# Upper bound on the modulus of a porous polyurethane pad

I want the largest Young's modulus that an elastically isotropic pad can have when a volume fraction $p$ of it is empty pore space and the rest is an incompressible polymer of Young's modulus $E_s$. The target is

$$E^*\le \frac{12E_s(1-p)}{12+11p},$$

together with the Poisson ratio of a pad that reaches it. My route is to build one explicit displacement field, use its energy to bound the bulk and shear moduli, and then combine the two. The two intermediate results are the Hashin–Shtrikman upper bounds for this case.

## Premises and conventions

1. Strains are small. The matrix is linearly elastic, isotropic and incompressible, with shear modulus $G_s$.
2. The pores are empty: they carry no stress and store no energy. Their volume fraction is $p$, with $0<p<1$.
3. The pad is represented by a periodic cell. Its effective elastic response is isotropic, with bulk modulus $K^*>0$ and shear modulus $G^*>0$. I assume nothing else about pore shape or arrangement.

Angle brackets are averages over the whole cell, pores included. The indicator $\chi(\mathbf x)$ is 1 in a pore and 0 in the matrix, so $\langle\chi\rangle=p$. For real symmetric tensors, $|\mathbf A|^2=A_{ij}A_{ij}$; for complex ones, $|\mathbf A|^2=A_{ij}\bar A_{ij}$. I write $\operatorname{sym}$ for the symmetric part of a tensor.

An incompressible matrix has $\operatorname{tr}\boldsymbol\varepsilon=0$ and energy density $G_s|\boldsymbol\varepsilon|^2$. Under uniaxial stress its strains are $e,-e/2,-e/2$, so the energy density is $\tfrac32G_se^2$. Equating this to $\tfrac12E_se^2$ gives

$$E_s=3G_s .$$

## The energy to be bounded

I impose a mean strain $\bar{\boldsymbol\varepsilon}$ on the cell. The local strain is

$$\boldsymbol\varepsilon=\bar{\boldsymbol\varepsilon}+\operatorname{sym}\nabla\mathbf u,\qquad \mathbf u\ \text{periodic}.$$

Inside the pores $\mathbf u$ is any smooth enough continuation of the matrix displacement. It costs no energy there. By the theorem of minimum potential energy, the effective energy density is

$$W(\bar{\boldsymbol\varepsilon})=\inf_{\mathbf u}\big\langle(1-\chi)\,G_s|\boldsymbol\varepsilon|^2\big\rangle,$$

where the admissible fields satisfy $\operatorname{tr}\boldsymbol\varepsilon=0$ in the matrix. Effective isotropy means

$$W=\tfrac12K^*\theta^2+G^*|\mathbf e|^2,\qquad \theta=\operatorname{tr}\bar{\boldsymbol\varepsilon},\qquad \mathbf e=\bar{\boldsymbol\varepsilon}-\tfrac13\theta\,\mathbf I .$$

Any admissible trial field therefore gives an upper bound on a modulus.

## Making the trial energy computable

The factor $1-\chi$ couples the trial strain to the detailed pore geometry. I remove that coupling by adding a non-negative term inside the pores. Let $\mathbf T$ be a constant symmetric tensor, still to be chosen. Then

$$(1-\chi)|\boldsymbol\varepsilon|^2\le|\boldsymbol\varepsilon-\chi\mathbf T|^2 .$$

In the matrix the two sides are equal. In a pore the left side is zero and the right side is a square. Hence

$$W(\bar{\boldsymbol\varepsilon})\le G_s\big\langle|\boldsymbol\varepsilon-\chi\mathbf T|^2\big\rangle. \tag{1}$$

I also require the trial field to satisfy

$$\operatorname{tr}\boldsymbol\varepsilon=\chi\operatorname{tr}\mathbf T \tag{2}$$

everywhere. In the matrix this is exactly incompressibility, so the field is admissible. In the pores it permits a uniform volume change. The cell average of (2) ties the mean strain to $\mathbf T$:

$$\operatorname{tr}\bar{\boldsymbol\varepsilon}=p\operatorname{tr}\mathbf T. \tag{3}$$

## The trial field, wave by wave

I expand the indicator in the Fourier series of the cell, $\chi=\sum_{\mathbf k}\hat\chi_{\mathbf k}e^{i\mathbf k\cdot\mathbf x}$, with $\hat\chi_{\mathbf 0}=p$. For $\mathbf k\ne\mathbf 0$ let $\mathbf n=\mathbf k/|\mathbf k|$, and take

$$\mathbf u=\sum_{\mathbf k\neq\mathbf 0}\frac{\hat\chi_{\mathbf k}}{i|\mathbf k|}\,\mathbf a(\mathbf n)\,e^{i\mathbf k\cdot\mathbf x},$$

$$\mathbf a(\mathbf n)=(\operatorname{tr}\mathbf T)\,\mathbf n+2\big[\mathbf T\mathbf n-(\mathbf n\cdot\mathbf T\mathbf n)\,\mathbf n\big].$$

This field is real: $\mathbf a$ is odd in $\mathbf n$, and $\hat\chi_{-\mathbf k}$ is the complex conjugate of $\hat\chi_{\mathbf k}$, so the terms at $\mathbf k$ and $-\mathbf k$ are conjugates. Its strain is square-integrable because $\sum|\hat\chi_{\mathbf k}|^2$ converges.

The Fourier coefficient of the strain is $\hat\chi_{\mathbf k}\operatorname{sym}(\mathbf n\otimes\mathbf a)$. Its trace is $\hat\chi_{\mathbf k}\,\mathbf n\cdot\mathbf a=\hat\chi_{\mathbf k}\operatorname{tr}\mathbf T$, since the square bracket in $\mathbf a$ is perpendicular to $\mathbf n$. Together with (3) for the zero wave vector, this establishes (2).

The coefficient of $\boldsymbol\varepsilon-\chi\mathbf T$ at $\mathbf k\ne\mathbf0$ is $\hat\chi_{\mathbf k}\mathbf D$, where

$$\mathbf D=\operatorname{sym}(\mathbf n\otimes\mathbf a)-\mathbf T.$$

I read off its components relative to $\mathbf n$:

- The component along $\mathbf n\otimes\mathbf n$ is $\operatorname{tr}\mathbf T-\mathbf n\cdot\mathbf T\mathbf n$.
- The mixed components, with one index along $\mathbf n$ and one perpendicular to it, vanish. The factor 2 in $\mathbf a$ was chosen for this purpose.
- The components with both indices perpendicular to $\mathbf n$ are those of $-\mathbf T$.

For the last group I need the squared norm of the perpendicular block of $\mathbf T$. The full norm $|\mathbf T|^2$ contains $(\mathbf n\cdot\mathbf T\mathbf n)^2$ once and the squared mixed components twice. The vector norm $|\mathbf T\mathbf n|^2$ contains each of these once. The perpendicular block therefore contributes $|\mathbf T|^2-2|\mathbf T\mathbf n|^2+(\mathbf n\cdot\mathbf T\mathbf n)^2$, and

$$|\mathbf D|^2=q(\mathbf n;\mathbf T)=(\operatorname{tr}\mathbf T-\mathbf n\cdot\mathbf T\mathbf n)^2+|\mathbf T|^2-2|\mathbf T\mathbf n|^2+(\mathbf n\cdot\mathbf T\mathbf n)^2. \tag{4}$$

The coefficient at $\mathbf k=\mathbf 0$ is $\bar{\boldsymbol\varepsilon}-p\mathbf T$. Parseval's theorem turns (1) into

$$W(\bar{\boldsymbol\varepsilon})\le G_s\Big[|\bar{\boldsymbol\varepsilon}-p\mathbf T|^2+\sum_{\mathbf k\ne\mathbf 0}|\hat\chi_{\mathbf k}|^2\,q(\mathbf n;\mathbf T)\Big]. \tag{5}$$

The same theorem applied to $\chi$ gives the total weight of the fluctuations. Because $\chi^2=\chi$,

$$\sum_{\mathbf k\neq\mathbf 0}|\hat\chi_{\mathbf k}|^2=\langle\chi^2\rangle-\langle\chi\rangle^2=p(1-p). \tag{6}$$

## Bulk modulus

I impose a pure volume change, $\bar{\boldsymbol\varepsilon}=\tfrac13\theta\mathbf I$, and choose $\mathbf T=\tau\mathbf I$. Condition (3) fixes $\tau=\theta/(3p)$, so $\bar{\boldsymbol\varepsilon}-p\mathbf T=\mathbf0$ and the first term of (5) vanishes. In (4), $\operatorname{tr}\mathbf T=3\tau$ and $\mathbf n\cdot\mathbf T\mathbf n=\tau$, so

$$q=(2\tau)^2+3\tau^2-2\tau^2+\tau^2=6\tau^2$$

for every direction. With (6),

$$\tfrac12K^*\theta^2\le6G_s\,p(1-p)\frac{\theta^2}{9p^2},$$

and therefore

$$\boxed{K^*\le\frac{4G_s(1-p)}{3p}} \tag{7}$$

The matrix is incompressible, yet the pad has a finite bulk modulus bound: its volume changes through the pores, and the matrix resists by shearing around them.

**A check on the prefactor.** Take one hollow sphere of matrix material with inner radius $a$ and outer radius $b$, so that $p=a^3/b^3$. Radial incompressible motion has displacement $\beta/r^2$ and principal strains $-2\beta/r^3,\ \beta/r^3,\ \beta/r^3$. The stored energy is

$$\int_a^b G_s\frac{6\beta^2}{r^6}\,4\pi r^2\,dr=8\pi G_s\beta^2\left(\frac1{a^3}-\frac1{b^3}\right).$$

The relative volume change of the outer sphere is $3\beta/b^3$. Equating the energy to $\tfrac12K(3\beta/b^3)^2\cdot\tfrac43\pi b^3$ gives $K=\tfrac43G_s(b^3/a^3-1)$, which is the right side of (7).

## Shear modulus

Now I impose a traceless mean strain $\mathbf e$. Condition (3) requires $\operatorname{tr}\mathbf T=0$, and I choose $\mathbf T=\lambda\mathbf e$ with a number $\lambda$ to be optimised. Here $q$ depends on direction, so the effective isotropy of the pad enters.

Let $\mathbf Q$ be a rotation. Inequality (5) also holds for the rotated pair $\mathbf Q\mathbf e\mathbf Q^{\mathsf T}$ and $\lambda\mathbf Q\mathbf e\mathbf Q^{\mathsf T}$. Because the effective response is isotropic, its left side stays $G^*|\mathbf e|^2$. I average the inequality over all rotations. Since

$$q(\mathbf n;\mathbf Q\mathbf T\mathbf Q^{\mathsf T})=q(\mathbf Q^{\mathsf T}\mathbf n;\mathbf T),$$

and $\mathbf Q^{\mathsf T}\mathbf n$ covers the unit sphere uniformly, each $q$ is replaced by its spherical mean $\langle q\rangle_{\mathbf n}$. This works term by term, so the pore spectrum itself need not be isotropic.

The spherical moments follow from symmetry and normalisation. The second moment is an isotropic tensor of trace 1:

$$\langle n_in_j\rangle_{\mathbf n}=\tfrac13\delta_{ij}.$$

The fourth moment is isotropic and fully symmetric, so it is a multiple of $\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}$. Contracting $i=j$ and $k=l$ gives $\delta_{ii}\delta_{kk}+2\delta_{ik}\delta_{ik}$ for the bracket and 1 for the moment, so the multiplier is $\tfrac1{15}$. For traceless $\mathbf T$,

$$\langle|\mathbf T\mathbf n|^2\rangle_{\mathbf n}=\tfrac13|\mathbf T|^2,\qquad \langle(\mathbf n\cdot\mathbf T\mathbf n)^2\rangle_{\mathbf n}=\tfrac2{15}|\mathbf T|^2 .$$

With $\operatorname{tr}\mathbf T=0$ the term $(\mathbf n\cdot\mathbf T\mathbf n)^2$ appears twice in (4), and

$$\langle q\rangle_{\mathbf n}=\left(\tfrac4{15}+1-\tfrac23\right)|\mathbf T|^2=\tfrac35|\mathbf T|^2 .$$

The averaged form of (5), after division by $|\mathbf e|^2$, is

$$G^*\le G_s\,f(\lambda),\qquad f(\lambda)=(1-p\lambda)^2+\tfrac35p(1-p)\lambda^2. \tag{8}$$

This is a convex parabola in $\lambda$. Setting its derivative to zero gives

$$1-p\lambda=\tfrac35(1-p)\lambda\quad\Longrightarrow\quad\lambda=\frac5{3+2p}.$$

At this point the second term of $f$ equals $p\lambda(1-p\lambda)$, so $f=(1-p\lambda)(1-p\lambda+p\lambda)=1-p\lambda$. Hence

$$\boxed{G^*\le\frac{3G_s(1-p)}{3+2p}} \tag{9}$$

## From two moduli to Young's modulus

I apply a uniaxial stress $\sigma$ to the pad. Its mean normal stress is $\sigma/3$, which produces a volume strain $\tfrac13\,\sigma/K^*$ and hence $\tfrac19\,\sigma/K^*$ along each axis. The deviatoric stress is $2\sigma/3$ along the load and $-\sigma/3$ across it. Dividing by $2G^*$ and adding the volumetric part gives

$$\varepsilon_\parallel=\sigma\left(\frac1{3G^*}+\frac19\cdot\frac1{K^*}\right),\qquad
\varepsilon_\perp=-\sigma\left(\frac1{6G^*}-\frac19\cdot\frac1{K^*}\right).$$

Young's modulus is $E^*=\sigma/\varepsilon_\parallel$, so

$$\frac1{E^*}=\frac1{3G^*}+\frac19\cdot\frac1{K^*}. \tag{10}$$

Both terms decrease when their modulus increases. With $G_s=E_s/3$, the upper bounds (7) and (9) therefore give a lower bound on $1/E^*$:

$$\frac1{E^*}\ge\frac{3+2p}{3E_s(1-p)}+\frac{p}{4E_s(1-p)}
=\frac{4(3+2p)+3p}{12E_s(1-p)}=\frac{12+11p}{12E_s(1-p)}.$$

Inverting, I obtain

$$\boxed{E^*\le\frac{12E_s(1-p)}{12+11p}} \tag{11}$$

Three consequences follow directly.

**Comparison with the solid fraction.** The bound is $(1-p)E_s$ multiplied by $12/(12+11p)$, which is less than 1 for $p>0$. Removing material thus lowers the attainable modulus by more than the lost volume fraction. The initial slope of the bound on $E^*/E_s$ with respect to $p$ is $-\left(1+\tfrac{11}{12}\right)$.

The comparison of the bound (11) with the solid fraction is plotted against porosity, with both moduli divided by $E_s$, so that the curves hold for any matrix stiffness. The bound starts with the steeper slope and stays below $1-p$ at every intermediate porosity. The gap closes only at the two ends, $p=0$ and $p=1$.

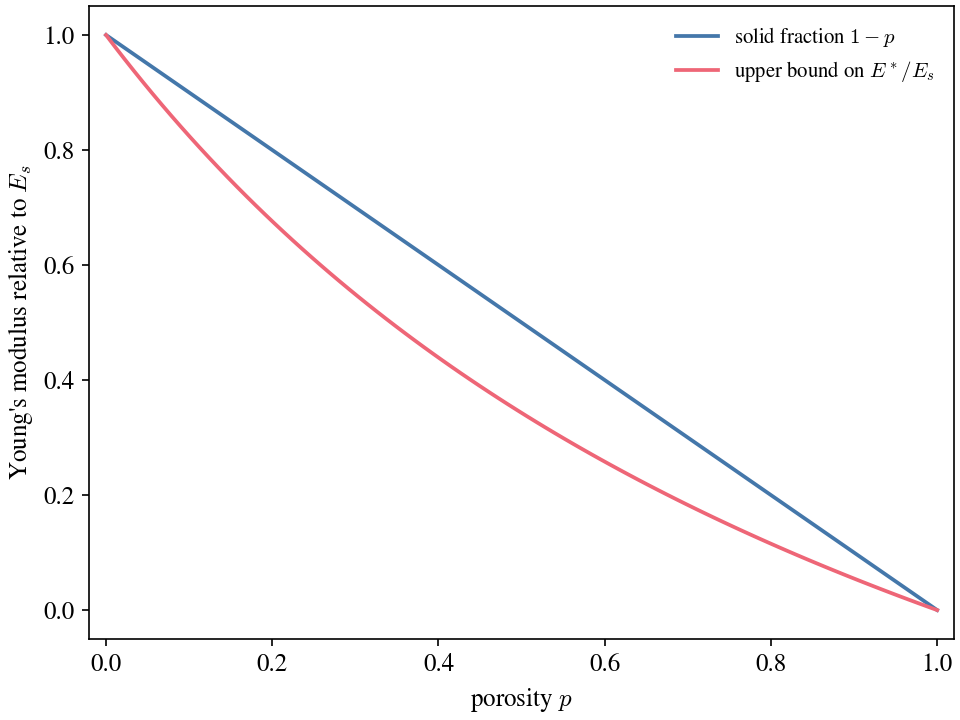

**Porosity from modulus.** Multiplying (11) by $12+11p$ and collecting $p$ gives

$$p\le\frac{12(E_s-E^*)}{12E_s+11E^*}.$$

Under the same premises, a required pad modulus sets a ceiling on the porosity.

**Equality.** The two terms of (10) are bounded separately. Equality in (11) therefore requires equality in both (7) and (9), and equality in both is sufficient.

## Poisson ratio at the bound

The Poisson ratio is $\nu^*=-\varepsilon_\perp/\varepsilon_\parallel$. For a pad that attains both (7) and (9), I multiply the numerator and denominator by $12E_s(1-p)/\sigma$:

$$\nu^*=\frac{2(3+2p)-3p}{4(3+2p)+3p}=\frac{6+p}{12+11p}. \tag{12}$$

As $p\to0$ this tends to $\tfrac12$, the value of the incompressible matrix.

Equation (12) is a value at equality, not a bound on the Poisson ratio of every pad. In general

$$\nu^*=\frac{K^*-\tfrac23G^*}{2\left(K^*+\tfrac13G^*\right)},$$

which falls when $K^*$ is reduced at fixed $G^*$ and rises when $G^*$ is reduced at fixed $K^*$. The two upper bounds on the moduli therefore imply no one-sided bound on $\nu^*$.

## Numerical illustration: a soft model pad

I take a model polyurethane matrix with an assumed Young's modulus $E_s=$ 50 MPa and a porosity $p=$ 0.35. The matrix shear modulus is $G_s=E_s/3=$ 16.7 MPa. The results are:

| Quantity | Value |
|---|---|
| Upper bound on $K^*$, from (7) | 41.3 MPa |
| Upper bound on $G^*$, from (9) | 8.78 MPa |
| Upper bound on $E^*$, from (11) | 24.6 MPa |
| Upper bound on $E^*/E_s$ | 0.492 |
| $(1-p)E_s$, for comparison | 32.5 MPa |
| $\nu^*$ if both modulus bounds are attained, from (12) | 0.401 |

Within this model, no isotropic arrangement of empty pores at the stated porosity can give the pad a Young's modulus above 24.6 MPa.